Dear Marta,

The chance that failed cells bridge a narrow space can be bounded by counting paths, but the closed form of that bound holds under a condition on the failure probability. Below I take a high-NA EUV space through the calculation twice, first with the condition ignored and then with it respected.

\textbf{The model.} The space is 10 nm wide and 1000 nm long, and it is divided in plan view into square cells of side 2 nm. A cell either clears through the whole film thickness or fails to clear. Failures are independent and have the same probability $p$ in every cell. Two cells are neighbours if they share a side, so the coordination is $z=4$. A bridge is a chain of neighbouring failed cells that runs from one edge of the space to the other. I write $m$ for the number of cells across, $N_s$ for the number of cells along the starting edge, and
\begin{equation}
r=(z-1)p .
\label{eq:r}
\end{equation}
Here $m=5$ and $N_s=500$. For an underdosed field I take the assumed value $p=0.4$, which gives $r=1.2$.

\textbf{Wrong attempt (the answer it reaches is false).} A bridge contains a path of $n\ge m$ distinct failed cells that begins at the starting edge. There are at most $N_s(z-1)^{n-1}$ such paths of $n$ cells, and each fails completely with probability $p^n$. No path is longer than the total number of cells, $M=mN_s$. Adding the probabilities gives
\begin{equation}
P_{\mathrm{bridge}}\le\sum_{n=m}^{M}N_s(z-1)^{n-1}p^{n}
=N_s\,p\,\frac{r^{m-1}-r^{M}}{1-r}.
\label{eq:finite}
\end{equation}
The term $-r^{M}$ is subtracted, so leaving it out enlarges the right-hand side:
\begin{equation}
P_{\mathrm{bridge}}\le\frac{N_s\,p\,r^{m-1}}{1-r}
\qquad\text{(wrong here)}.
\label{eq:wrong}
\end{equation}
With the numbers of the underdosed field the right-hand side is $-2073.6$. A probability cannot be negative, so it is pushed down to its lowest possible value:
\begin{equation}
P_{\mathrm{bridge}}=0
\qquad\text{(wrong)}.
\label{eq:zero}
\end{equation}
The attempt concludes that the underdosed field has no bridges.

\textbf{The symptom.} The sum in \eqref{eq:finite} has positive terms. Its first term alone, $N_s\,p\,r^{m-1}$, equals $414.7$, yet the sum is said to lie below a negative number. That is impossible, whatever the resist does.

A second sign appears when $p$ is varied. The space has finitely many cells, and a pattern with $k$ failed cells has probability $p^k(1-p)^{M-k}$. Adding these probabilities over all patterns that contain a bridge makes $P_{\mathrm{bridge}}$ a polynomial in $p$. It therefore passes smoothly through $p=1/(z-1)$. The right-hand side of \eqref{eq:wrong} diverges there and changes sign, so that behaviour comes from the algebra and not from the bridges.

\textbf{The faulty line.} Everything up to and including \eqref{eq:finite} is sound for $r\ne1$. The fault is the step to \eqref{eq:wrong}. The discarded part is
\begin{equation}
-\frac{N_s\,p\,r^{M}}{1-r}.
\label{eq:dropped}
\end{equation}
For $r<1$ it is negative, and dropping it raises the right-hand side, which keeps the inequality true. For $r>1$ the denominator is negative as well, so the discarded part is positive. Dropping it then lowers the right-hand side, and the inequality is lost. The step from a negative bound to a probability of zero merely hides the damage.

\textbf{The mended derivation.} I start again from the geometry, so that each premise can be seen at work.

First, take a bridge and remove any loops from its chain. What remains is a path of distinct failed cells from one edge to the other. We may let it begin at its cell on the starting edge. Each step changes the row, counted across the space, by at most one. The path must get from row 1 to row $m$, so it has at least $m$ cells.

Second, count the paths with $n$ cells. There are $N_s$ choices for the first cell. One of its $z$ neighbouring positions lies in the resist line outside the space, which leaves at most $z-1$ choices for the second cell. From every later cell the path cannot return to the cell it has just left, which again leaves at most $z-1$ choices. The number of paths is therefore at most $N_s(z-1)^{n-1}$.

Third, the $n$ cells of a path are distinct and fail independently, so the whole path fails with probability $p^n$. The probability that at least one path fails is at most the sum of the probabilities for the separate paths. This gives \eqref{eq:finite}, and for $r<1$ the discarded part \eqref{eq:dropped} is negative. Hence
\begin{equation}
P_{\mathrm{bridge}}\le
\frac{N_s\,p\,[(z-1)p]^{m-1}}{1-(z-1)p},
\qquad (z-1)p<1 .
\label{eq:bound}
\end{equation}

For $r\ge1$ we need another way to see what the count can tell us. Every bridging path has at least $m$ cells, so its first $m$ cells form a failed path of exactly $m$ cells. It is enough to add up the paths of that one length:
\begin{equation}
P_{\mathrm{bridge}}\le N_s\,p\,r^{m-1}.
\label{eq:short}
\end{equation}
No infinite series enters, so \eqref{eq:short} holds for every $p$. If $r\ge1$, however, then $p\ge1/(z-1)$, and the right-hand side is at least $N_s/(z-1)$. Once $N_s\ge z-1$, it is at least 1 and says nothing beyond $P_{\mathrm{bridge}}\le1$. The underdosed field is in this position: the count has no information to give, and it certainly does not promise a clear space.

\textbf{The size of the error.} A bound from below settles the matter. Consider the $N_s$ straight columns of $m$ cells that run directly across the space. A column whose cells all fail is a bridge, and this happens with probability $p^m$. Different columns share no cells, so they fail independently. The probability that at least one column fails completely is a lower bound:
\begin{equation}
P_{\mathrm{bridge}}\ge1-(1-p^m)^{N_s}.
\label{eq:lower}
\end{equation}
In the underdosed field the mean number of completely failed columns is $N_sp^m=5.12$, and \eqref{eq:lower} gives
\begin{equation}
0.994\le P_{\mathrm{bridge}}\le1 .
\label{eq:error}
\end{equation}
The wrong attempt gave 0. It is too low by at least 0.994, on a scale where the largest possible error is 1. It declares clear a field that, in this model, is almost certain to be bridged.

\textbf{A small case solved in full.} A space with two columns, $N_s=2$, lets us check the bounds against the bridging probability itself. A path in it cannot turn back towards the starting edge and still cross: after turning back it would have used both cells of the row ahead. We can therefore work row by row. Let $u_k$ be the probability that both cells of row $k$ are linked to the starting edge, and $v_k$ the probability that exactly one is. In the second case the other cell has cleared, because a failed neighbour would be linked too. With $u_1=p^2$ and $v_1=2p(1-p)$, the next row follows from
\begin{equation}
\begin{aligned}
u_{k+1}&=p^2(u_k+v_k),\\
v_{k+1}&=2p(1-p)u_k+p(1-p)v_k ,
\end{aligned}
\label{eq:ladder}
\end{equation}
and $P_{\mathrm{bridge}}=u_m+v_m$. For the same $p$ and $m$ as in the underdosed field, this gives $0.0328$. The lower bound \eqref{eq:lower} gives $0.0204$, which is below it as it should be. The misused closed form gives $-8.29$, a supposed upper bound that lies below the true value.

\textbf{Where the closed form does help.} Now take a field with a better dose and the assumed value $p=0.01$, again in the full-length space. Then $r=0.030$, the condition holds, and \eqref{eq:bound} gives
\begin{equation}
P_{\mathrm{bridge}}\le 4.18\ \text{parts per million}.
\label{eq:good}
\end{equation}
The lower bound \eqref{eq:lower} is 0.0500 parts per million, so the two leave a consistent interval.

The dependence on width is now plain. Let the width be $w=ma$, with cell side $a$, and keep $p$, $z$, $a$ and $N_s$ fixed. Then
\begin{equation}
r^{m-1}=\exp\!\left(-\frac{w-a}{\xi}\right),
\qquad
\xi=\frac{a}{\ln(1/r)} .
\label{eq:decay}
\end{equation}
For $r<1$ the length $\xi$ is positive, and the bound falls exponentially with the width of the space. In the better-dosed field $\xi=0.570$ nm. One more cell across, which makes the space 12 nm wide, multiplies the bound by $r$ and brings it to 0.125 parts per million. For $r>1$ the same formula has a negative $\xi$, and the supposed protection by width has disappeared from the count.

The condition $r<1$ makes \eqref{eq:bound} true, but it does not make it informative. As $p$ rises towards $1/(z-1)$, the numerator grows and the denominator shrinks, so the bound rises steadily. For our space it reaches 1 at $p=0.111$, well before $r$ reaches 1. Between that value and $p=1/3$ the closed form is correct but tells us no more than $P_{\mathrm{bridge}}\le1$.

How closely do the bounds confine the bridging probability as $p$ rises? For $m=5$, $N_s=500$ and $z=4$, the figure shows the upper bound \eqref{eq:short}, which holds for every $p$ and is capped here at 1, together with the lower bound \eqref{eq:lower}. The upper bound reaches 1 before $r$ does and stays there, while the lower bound goes on rising towards 1, so at high $p$ only the lower bound still tells us anything.

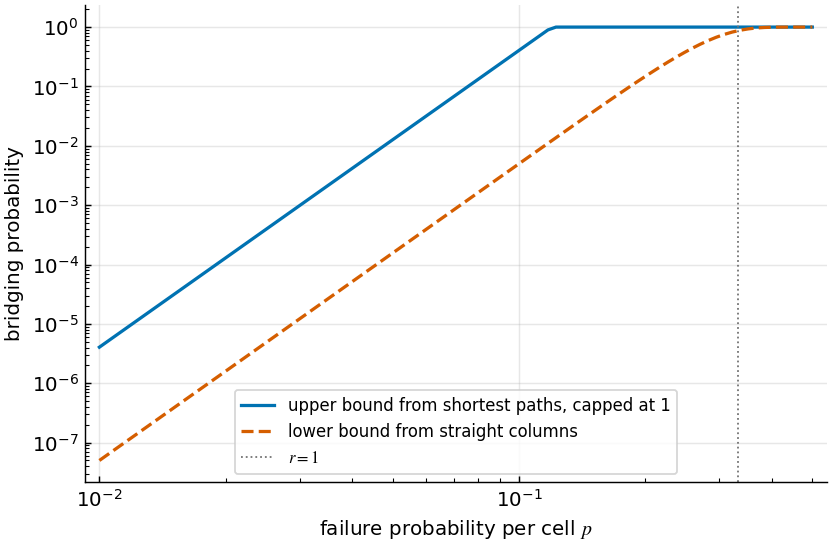

So for each field, please work out $(z-1)p$ before anything else. If it is below 1, use \eqref{eq:bound} and see whether the result is below 1 too. If it is 1 or more, leave the closed form alone and use \eqref{eq:lower}, which tells you how likely a bridge is at the least.

With best wishes,

Henrik